Dear colleague,

The rule that an arbitrarily weak dip binds an electron is derived for a line, and your wire has a cross-section. The assumption that joins the two is that the electron keeps the transverse shape of the lowest subband all along the wire. I will show where this enters, derive the first correction when the shape may adjust, and evaluate it for a Gaussian dip in a model of a silicon nanowire.

Take one electron in a single parabolic band with scalar mass $m$, without spin or valley coupling, in a uniform, infinitely long wire with hard walls and its axis along $x$. The potential $V(x,y,z)$ is real and bounded, and falls off at least exponentially with $|x|$. The symbol $O(V^n)$ counts powers of its overall strength at fixed shape. Let $\phi_n(y,z)$ be the real orthonormal transverse modes, with energies $\epsilon_0<\epsilon_1\le\dots$ Measured from $\epsilon_0$, the energy of a bound state is $E=-\hbar^2\kappa^2/2m$ with $\kappa>0$. Define
\begin{equation}
U_{nn'}(x)=\frac{m}{\hbar^2}\int\phi_n V\phi_{n'}\,dy\,dz ,\qquad
q_n^2=\frac{2m(\epsilon_n-\epsilon_0)}{\hbar^2}.
\end{equation}
With $\psi=\sum_n u_n(x)\phi_n(y,z)$ and $Q_n=\sqrt{\kappa^2+q_n^2}$, the Schr\"odinger equation becomes
\begin{equation}\label{eq:channels}
-u_n''+Q_n^2u_n=-2\sum_{n'}U_{nn'}u_{n'} .
\end{equation}
The assumption enters here. It discards every $u_n$ with $n\ge1$, which leaves a one-dimensional equation for $u_0$ in the potential averaged over the cross-section with weight $\phi_0^2$. I will keep these components and see what they add.

The decaying Green function of $-d^2/dx^2+Q^2$ is $e^{-Q|x-x'|}/2Q$, so
\begin{equation}\label{eq:integral}
u_n(x)=-\sum_{n'}\int\frac{e^{-Q_n|x-x'|}}{Q_n}\,U_{nn'}(x')\,u_{n'}(x')\,dx' .
\end{equation}
As $\kappa\to0$, the kernels with $n\ge1$ stay finite, because $Q_n\to q_n>0$. The kernel of the lowest subband has $Q_0=\kappa$ and diverges:
\begin{equation}
\frac{e^{-\kappa|x-x'|}}{\kappa}=\frac1\kappa-|x-x'|+O\bigl(\kappa(x-x')^2\bigr).
\end{equation}
This divergence lets a small potential sustain a solution. The term $1/\kappa$ contributes a constant to $u_0$. I fix the amplitude of $\psi$ by setting that constant to $1$, which gives
\begin{equation}\label{eq:condition}
\kappa=-\sum_{n}\int U_{0n}(x)\,u_n(x)\,dx .
\end{equation}
For weak $V$ the finite parts of (\ref{eq:integral}) can be iterated, starting from $u_0=1$ and $u_{n\ge1}=0$. Since $\kappa=O(V)$, one iteration yields, at fixed $x$,
\begin{equation}
u_0(x)=1+\int|x-x'|\,U_{00}(x')\,dx'+O(V^2),
\end{equation}
\begin{equation}
u_n(x)=-\int\frac{e^{-q_n|x-x'|}}{q_n}\,U_{n0}(x')\,dx'+O(V^2),\qquad n\ge1 .
\end{equation}
Inserting both into (\ref{eq:condition}), we find $\kappa=\kappa_1+\kappa_2+\kappa_\perp+O(V^3)$, where
\begin{equation}\label{eq:line}
\kappa_1=-\int U_{00}\,dx,\qquad
\kappa_2=-\int\!\!\int U_{00}(x)\,|x-x'|\,U_{00}(x')\,dx\,dx' ,
\end{equation}
\begin{equation}\label{eq:perp}
\kappa_\perp=\sum_{n\ge1}\int\!\!\int U_{0n}(x)\,\frac{e^{-q_n|x-x'|}}{q_n}\,U_{n0}(x')\,dx\,dx' .
\end{equation}

Equation (\ref{eq:line}) is the one-dimensional result. If $\int U_{00}\,dx<0$, then $\kappa_1>0$: a bound state exists however weak the dip, and $E$ begins quadratically in the strength. If the integral vanishes but $U_{00}$ is not identically zero, put $F(x)=\int_{-\infty}^xU_{00}\,dx'$. Two integrations by parts give $\kappa_2=2\int F^2dx>0$, so the state still exists, with $E$ quartic in the strength. In both cases the state has a negative mean potential energy, so by the variational principle binding persists when $V$ is scaled up.

Equation (\ref{eq:perp}) is the correction. It is of second order in $V$, like $\kappa_2$. Its sign follows from the Fourier transform $\tilde U_{n0}(p)=\int U_{n0}\,e^{-ipx}dx$, since the kernel transforms into $2/(p^2+q_n^2)$:
\begin{equation}\label{eq:fourier}
\kappa_\perp=\sum_{n\ge1}\int\frac{dp}{\pi}\,\frac{|\tilde U_{n0}(p)|^2}{p^2+q_n^2}\ \ge\ 0 .
\end{equation}
Letting the transverse shape adjust therefore strengthens the binding. The correction vanishes when all $U_{n0}$ with $n\ge1$ vanish, which means that $V$ is uniform over the cross-section, and it is positive otherwise. In particular, if $U_{00}$ is identically zero and $V$ is not, the one-dimensional equation has no bound state, while the wire has one with $\kappa=\kappa_\perp+O(V^3)$.

For a dip with $\kappa_1>0$, let $E_{\rm 1D}$ be the energy under the assumption and $\delta E=E-E_{\rm 1D}$. Squaring $\kappa$ gives
\begin{equation}\label{eq:shift}
\delta E=-\frac{\hbar^2}{m}\,\kappa_1\kappa_\perp+O(V^4),\qquad
\frac{\delta E}{E_{\rm 1D}}=\frac{2\kappa_\perp}{\kappa_1}+O(V^2).
\end{equation}
The quadratic term of the energy is unchanged, and the correction first appears in the cubic term.

For your setting I take a square cross-section, $0<y<w$ and $0<z<w$, and a Gaussian dip that is deeper on one side of the wire than on the other:
\begin{equation}
V=-V_0\,e^{-x^2/2\sigma^2}\left[1+\eta\left(\frac{2y}{w}-1\right)\right],\qquad V_0>0 .
\end{equation}
The transverse modes are $(2/w)\sin(j\pi y/w)\sin(l\pi z/w)$, and the lowest has $j=l=1$. The tilt $\eta$ averages to zero in that mode, so $U_{00}=-(mV_0/\hbar^2)\,e^{-x^2/2\sigma^2}$ and $E_{\rm 1D}$ does not depend on $\eta$. Because $V$ is independent of $z$, the lowest mode couples to modes with $l=1$ alone. Labelling these by $j$, their couplings to it are $\eta f_jU_{00}(x)$, with
\begin{equation}
f_j=\frac2w\int_0^w\sin\frac{j\pi y}{w}\left(\frac{2y}{w}-1\right)\sin\frac{\pi y}{w}\,dy
=-\frac{16j}{\pi^2(j^2-1)^2}
\end{equation}
for even $j$, and $f_j=0$ for odd $j$. Their decay constants are $q_j=\pi\sqrt{j^2-1}/w$.

Both double integrals reduce to single integrals over $s=x-x'$ by means of
\begin{equation}\label{eq:overlap}
\int e^{-x^2/2\sigma^2}e^{-(x-s)^2/2\sigma^2}dx=\sqrt\pi\,\sigma\,e^{-s^2/4\sigma^2}.
\end{equation}
The results are
\begin{equation}
\kappa_1=\sqrt{2\pi}\,\frac{mV_0\sigma}{\hbar^2},\qquad
\kappa_2=-\frac{2\sigma}{\sqrt\pi}\,\kappa_1^2 ,
\end{equation}
\begin{equation}\label{eq:gauss}
\kappa_\perp=\eta^2\kappa_1^2\sum_{j\ \rm even}\frac{f_j^2}{q_j}\,e^{q_j^2\sigma^2}\,{\rm erfc}(q_j\sigma).
\end{equation}

A closed bound follows if we replace $e^{-s^2/4\sigma^2}$ in (\ref{eq:overlap}) by $1$, which raises $e^{q_j^2\sigma^2}{\rm erfc}(q_j\sigma)$ to $1/(\sqrt\pi\,q_j\sigma)$. The remaining sum is done by partial fractions:
\begin{equation}
\sum_{j\ \rm even}\frac{f_j^2}{q_j^2}
=\left(\frac{16w}{\pi^3}\right)^2\sum_{j\ \rm even}\frac{j^2}{(j^2-1)^5}
=\frac{15-\pi^2}{12\pi^4}\,w^2 .
\end{equation}
Hence
\begin{equation}\label{eq:bounds}
\frac{\kappa_\perp}{|\kappa_2|}\le\frac{15-\pi^2}{24\pi^4}\left(\frac{\eta w}{\sigma}\right)^2,\qquad
\frac{2\kappa_\perp}{\kappa_1}\le\frac{\sqrt2\,(15-\pi^2)}{6\pi^4}\,\frac{\eta^2mV_0w^2}{\hbar^2}.
\end{equation}
The ratio of the two second-order terms is set by geometry, and making the dip shallower does not change it. For $\kappa_\perp$ to reach $|\kappa_2|$, the quantity $|\eta|w/\sigma$ must be at least 21.3.

Now the numbers. I assume $m=0.2\,m_e$, with $m_e$ the free-electron mass, a width $w=10$~nm, a dip with $\sigma=5$~nm and $V_0=1$~meV, and a tilt $\eta=1$, for which the dip vanishes on one face and is doubled on the opposite face. All five are assumed parameters, so the results belong to this model and are not properties of silicon.

The transverse term rivals $|\kappa_2|$ only for a dip far shorter than the wire is wide, and the model wire lies well outside that range. The figure shows $\kappa_\perp/|\kappa_2|$, which does not depend on $V_0$, against $\sigma$ at $w=10$~nm and $\eta=1$, comparing the dominant $j=2$ term of (\ref{eq:gauss}) with the bound (\ref{eq:bounds}). For long dips this term follows the bound closely and falls as $1/\sigma^2$, while for short ones it varies only as $1/\sigma$ and stays well below the bound.

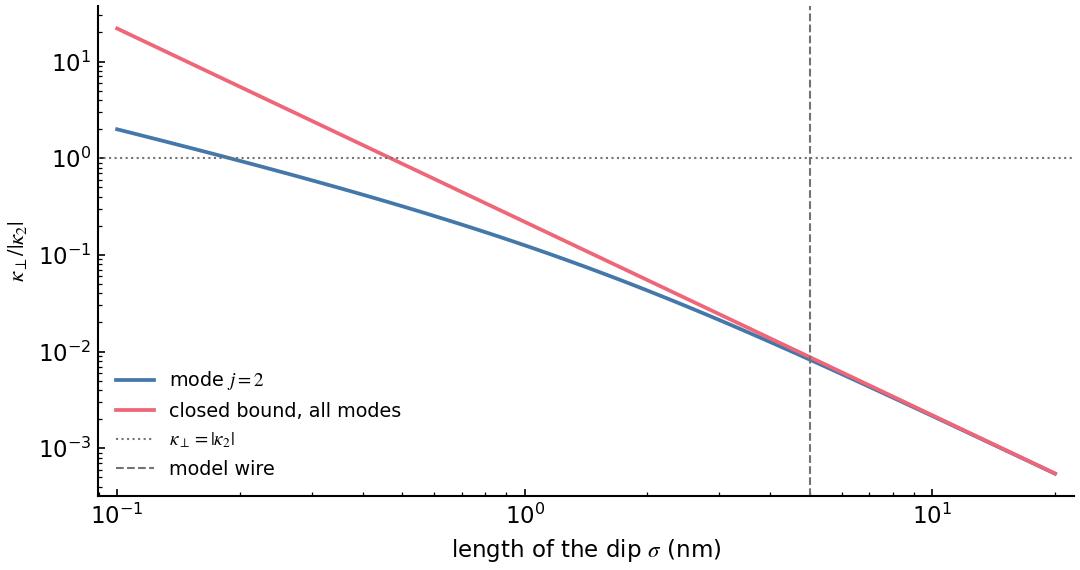

The next subband lies 56.4~meV above the lowest, and the greatest depth of the dip is 2~meV. The leading term gives $\kappa_1\sigma=0.164$, a decay length $1/\kappa_1=30.4$~nm and a binding energy of 0.206~meV. The one-dimensional second-order term lowers $\kappa$ by 18.6\,\% of $\kappa_1$. The transverse term (\ref{eq:gauss}), summed through $j=16$, raises it by 0.154\,\% of $\kappa_1$, and the mode $j=2$ supplies 99.9\,\% of that sum. Thus $\kappa_\perp$ is 0.828\,\% of $|\kappa_2|$, against the bound of 0.878\,\% from (\ref{eq:bounds}). By (\ref{eq:shift}), the binding energy grows at leading order by 0.307\,\%, against the bound of 0.326\,\%.

To include higher powers of $V_0$, I also solved (\ref{eq:channels}) by the Rayleigh--Ritz method, expanding each $u_n$ in the functions $\exp(-2^{1-i}x^2/\sigma^2)$ with $i=0,\dots,23$. The lowest subband alone gives a binding energy of 0.153~meV. Adding the mode $j=2$ increases it by 0.43~$\mu$eV, or 0.28\,\%. When the depth is reduced until $\kappa_1\sigma=0.005$, the computed shift is 0.985 times the $j=2$ part of the leading term of $\delta E$ in (\ref{eq:shift}), which checks its sign and coefficient.

In this model wire, then, freezing the transverse shape underestimates the binding energy by less than one percent, whereas stopping at $\kappa_1$ overestimates the one-dimensional binding energy by 35\,\%.

With best regards